# What does a temperature-dependent effective potential measure?

## Question

I have a canonical simulation of silicon at 1500 K. I record displacements and forces, then fit the forces by least squares with one matrix of effective force constants. The potential is anharmonic, so this matrix is not the Hessian at the lattice sites. Is it the thermal average of the Hessian, the matrix of the self-consistent harmonic approximation (SCHA), or something else? Is there a physical quantity that it equals?

## Answer

With classical canonical sampling and displacements measured from the mean positions, the fit returns the inverse of the static isothermal susceptibility:

$$\Phi = k_BT\,\langle uu^T\rangle^{-1}=\chi^{-1}.$$

If the samples are instead drawn from a Gaussian that is made consistent with the fit, the same regression returns the SCHA matrix. The two matrices differ in general, because the averages are taken over different distributions.

### Premises and conventions

- The supercell has fixed volume and $N$ atoms. Uniform translations are removed, and the column vector $u$ holds the remaining $n=3N-3$ displacements in orthonormal coordinates.
- The potential energy is $V(u)$, the force is $f=-\nabla V$, and the Hessian is $H_{ab}=\partial_a\partial_bV$.
- $V$ is smooth and grows at least quadratically at large $|u|$, while it and its first two derivatives grow no faster than a power of $|u|$. For a crystal this means that each atom is confined to the neighbourhood of its site.
- Nuclei are classical, with density $\rho=e^{-V/k_BT}/Z$. Angle brackets without a subscript are averages over $\rho$, and the sample is large enough to replace sample means by these averages.
- The origin of $u$ is the mean configuration, $\langle u\rangle=0$. Step 3 treats another origin.

### Step 1: the least-squares fit

The fit minimises the mean squared force error

$$J(\Phi)=\big\langle |f+\Phi u|^2\big\rangle .$$

Write $A=\langle fu^T\rangle$ and $C=\langle uu^T\rangle$. Expanding the square gives

$$J=\langle|f|^2\rangle+\mathrm{tr}\left(\Phi A^T+A\Phi^T+\Phi C\Phi^T\right).$$

The matrix $C$ is positive definite: $v^TCv=\langle(v\cdot u)^2\rangle$ vanishes for no $v\neq0$, since $\rho$ is positive everywhere. It can therefore be inverted, and completing the square gives

$$J=\langle|f|^2\rangle-\mathrm{tr}\left(AC^{-1}A^T\right)+\mathrm{tr}\left[(\Phi-\Phi_0)\,C\,(\Phi-\Phi_0)^T\right],\qquad \Phi_0=-AC^{-1}.$$

The last term is non-negative and vanishes only at $\Phi=\Phi_0$. Hence the unique minimiser is

$$\boxed{\Phi=-\langle fu^T\rangle\langle uu^T\rangle^{-1}}$$

This step holds for any sampling distribution with finite moments and invertible $C$.

### Step 2: the force–displacement average

The canonical density obeys $\partial_a\rho=-\rho\,\partial_aV/k_BT=\rho f_a/k_BT$. Therefore

$$\langle f_au_b\rangle=k_BT\int u_b\,\partial_a\rho\;d^nu=-k_BT\int\rho\,\partial_au_b\;d^nu=-k_BT\,\delta_{ab}.$$

The boundary term is zero because $u_b\rho$ decays at large $|u|$. Thus $A=-k_BT\,I$, whatever the anharmonicity, and Step 1 gives

$$\Phi=k_BT\,C^{-1}.$$

This matrix is symmetric although symmetry was not imposed. It is also positive definite, even when the Hessian at $u=0$ has a negative eigenvalue.

### Step 3: identification with the static response

Apply a constant force $F$, so that the potential becomes $V-F\cdot u$. The mean displacement is

$$\langle u_a\rangle_F=\frac{\int u_a\,e^{-(V-F\cdot u)/k_BT}\,d^nu}{\int e^{-(V-F\cdot u)/k_BT}\,d^nu}.$$

Differentiating numerator and denominator at $F=0$ gives the isothermal susceptibility

$$\chi_{ab}=\left.\frac{\partial\langle u_a\rangle_F}{\partial F_b}\right|_{F=0}=\frac{\langle u_au_b\rangle-\langle u_a\rangle\langle u_b\rangle}{k_BT}=\frac{C_{ab}}{k_BT}.$$

The last equality uses $\langle u\rangle=0$. Consequently

$$\boxed{\Phi=k_BT\,\langle uu^T\rangle^{-1}=\chi^{-1}}$$

The same matrix is a free-energy curvature. Let $\mathcal G(F)=-k_BT\ln Z(F)$, where $Z(F)$ is the denominator above. Then $m=\langle u\rangle_F=-\partial\mathcal G/\partial F$. The Legendre transform $\mathcal F(m)=\mathcal G+F\cdot m$ has $\partial\mathcal F/\partial m=F$, so its Hessian at $m=0$ is $\partial F/\partial m=\chi^{-1}=\Phi$.

For a soft mode, let $e$ be a unit eigenvector of $\Phi$ with eigenvalue $\lambda$. Its static response is $1/\lambda$ and its mean squared displacement is $k_BT/\lambda$. The eigenvalue tends to zero exactly when this response diverges.

**If the origin is not the mean.** Let $\langle u\rangle=m$ and let $C$ now denote the covariance. Step 2 still gives $A=-k_BT\,I$, but the second moment is $C+mm^T$. A fit without a constant term returns $k_BT(C+mm^T)^{-1}$, which is not $\chi^{-1}$ for $m\neq0$. Adding a constant force to the fit cures this: minimising over the constant replaces $u$ and $f$ by their deviations from the mean. Since $\langle f\rangle=k_BT\int\nabla\rho\,d^nu=0$, the result is again $k_BT\,C^{-1}$.

### Step 4: why it is not the mean Hessian

Another integration by parts gives

$$\langle f_af_b\rangle=-k_BT\int\partial_bV\,\partial_a\rho\;d^nu=k_BT\,\langle H_{ab}\rangle .$$

At the minimum, the covariance of the force error is therefore

$$\big\langle(f+\Phi u)(f+\Phi u)^T\big\rangle=\langle ff^T\rangle-AC^{-1}A^T=k_BT\left(\langle H\rangle-\Phi\right).$$

The left side is positive semidefinite. So $\Phi\le\langle H\rangle$ in the matrix sense, and the gap measures the force that the linear fit cannot reproduce. Equality requires $f=-\Phi u$ throughout, which is a harmonic potential.

### Step 5: Gaussian sampling and the SCHA

Let $\rho_S$ be a Gaussian with mean zero and covariance $\Sigma$, with averages $\langle\cdot\rangle_S$. It satisfies $u_b\rho_S=-\sum_c\Sigma_{bc}\,\partial_c\rho_S$. Integration by parts then gives

$$-\langle f_au_b\rangle_S=\langle u_b\,\partial_aV\rangle_S=\sum_c\langle H_{ac}\rangle_S\,\Sigma_{cb}.$$

Step 1, applied to these samples, yields

$$\Phi_{\rm fit}=\langle H\rangle_S\,\Sigma\,\Sigma^{-1}=\langle H\rangle_S .$$

So here the regression does return a mean Hessian, averaged over the Gaussian. Now demand that the Gaussian be the classical thermal distribution of the fitted harmonic potential, $\Sigma=k_BT\,\Phi_S^{-1}$. A fixed point of the cycle "sample, fit, sample again" obeys

$$\boxed{\Phi_S=\langle H\rangle_S,\qquad \Sigma=k_BT\,\Phi_S^{-1}}$$

It remains to show that this is the SCHA condition. The Gibbs–Bogoliubov inequality bounds the configurational free energy from above by

$$\mathcal A(\Sigma)=\langle V\rangle_S+k_BT\int\rho_S\ln\rho_S\,d^nu=\langle V\rangle_S-\frac{k_BT}{2}\ln\det\Sigma+\text{const},$$

and the SCHA makes this bound stationary. The Fourier transform of $\rho_S$ is $e^{-q^T\Sigma q/2}$, so a change $d\Sigma$ produces $d\rho_S=\frac12\sum_{ab}d\Sigma_{ab}\,\partial_a\partial_b\rho_S$. Two integrations by parts give

$$d\mathcal A=\tfrac12\mathrm{tr}\left[\left(\langle H\rangle_S-k_BT\,\Sigma^{-1}\right)d\Sigma\right].$$

Setting this to zero for every symmetric $d\Sigma$ reproduces the boxed condition. Stationarity with respect to the centre of the Gaussian adds $\langle f\rangle_S=0$, which fixes the origin about which the SCHA displacements are measured.

### Illustration: a two-atom silicon cell at 1500 K

Take the smallest periodic cell, with two atoms of mass $M=$ 28.085 amu. Removing translations leaves three coordinates, $u=(u_1-u_2)/\sqrt2=(x,y,z)$, with kinetic energy $M|\dot u|^2/2$. As a model potential take

$$V=\frac{k}{2}r^2+b\,xyz+\frac g4r^4,\qquad r^2=x^2+y^2+z^2 .$$

I assume that $k=M(2\pi c\tilde\nu)^2$, with $\tilde\nu=$ 517 cm⁻¹, the optical wavenumber of silicon at 300 K listed by the Ioffe Institute. This gives $k=$ 27.6 eV/Å². The anharmonic coefficients are assumed parameters: $b=$ 100 eV/Å³ and $g=$ 100 eV/Å⁴. The results below are therefore the model's.

**Symmetry.** $V$ is unchanged when two components reverse sign and when the components are permuted cyclically. Hence $\langle u\rangle=0$ and $C$ is a multiple of the identity. The canonical fit has one constant, $\Phi=k_BT/\langle z^2\rangle$.

**Canonical average.** Measure lengths in units of $\ell=\sqrt{k_BT/k}=$ 0.0684 Å, and define

$$B=\frac{b\,\ell^3}{k_BT},\qquad G=\frac{g\,\ell^4}{k_BT}.$$

Their values are $B=$ 0.248 and $G=$ 0.0170. In scaled cylindrical coordinates $xyz=\frac12z\varrho^2\sin2\varphi$, and the angular integral gives a modified Bessel function $I_0$. Thus

$$\sigma=\frac{\langle z^2\rangle}{\ell^2}=\frac{\int dz\int\varrho\,d\varrho\;z^2\,w}{\int dz\int\varrho\,d\varrho\;w},\qquad w=e^{-(\varrho^2+z^2)/2-G(\varrho^2+z^2)^2/4}\,I_0\left(\tfrac12Bz\varrho^2\right),$$

and $\Phi=k/\sigma$. Numerical integration gives $\sigma=$ 0.9729.

**SCHA.** For a Gaussian of covariance $sI$, the cubic term contributes $b\langle u_c\rangle_S=0$ to the mean Hessian. The quartic term contributes $g\langle r^2\delta_{ab}+2u_au_b\rangle_S=5gs\,\delta_{ab}$. The centre condition also holds, since $\langle f\rangle_S=0$ by the same symmetry. With $s=k_BT/\Phi_S$,

$$\Phi_S=k+\frac{5g\,k_BT}{\Phi_S}\quad\Longrightarrow\quad\Phi_S=\frac{k+\sqrt{k^2+20\,g\,k_BT}}{2}.$$

The positive root is taken because $\Sigma$ must be positive definite.

| Matrix | Force constant (eV/Å²) | $\sqrt{\Phi/M}/(2\pi c)$ (cm⁻¹) |
|---|---|---|
| Hessian at $u=0$ | 27.61 | 517 |
| Canonical fit, $\chi^{-1}$ | 28.37 | 524.1 |
| SCHA, $\Phi_S$ | 29.78 | 536.9 |

The canonical constant lies below the SCHA constant. Expanding $\sigma$ with Gaussian moments, to first order in $G$ and second order in $B$, shows where the cubic term enters:

$$\sigma\simeq1-5G+B^2,\qquad \Phi\simeq k\,(1+5G-B^2).$$

The SCHA constant contains the same $5G$ at first order but no $B$ at all. The cubic term softens the static response through $-kB^2=-b^2k_BT/k^2$, and the SCHA matrix does not include this softening.

How does the gap between the two force constants depend on the cubic term? The plot shows both against $b$, with $k$, $g=$ 100 eV/Å⁴ and the temperature of 1500 K held fixed. The canonical constant falls as $b$ grows, while the SCHA constant stays the same.

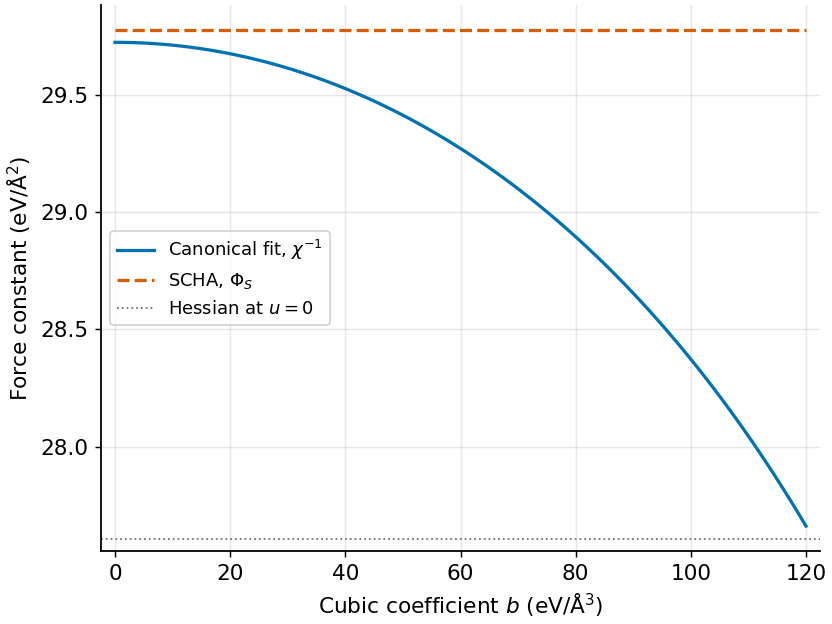

Step 4 supplies the quality of the canonical fit. Here $\langle H_{zz}\rangle=k+5g\langle z^2\rangle$, so the root-mean-square force error per component is

$$\sqrt{k_BT\left(\langle H_{zz}\rangle-\Phi\right)}=$$

0.442 eV/Å, compared with a root-mean-square force of 1.97 eV/Å. This error is part of the anharmonic force and remains with unlimited sampling, yet the fitted matrix still equals $\chi^{-1}$.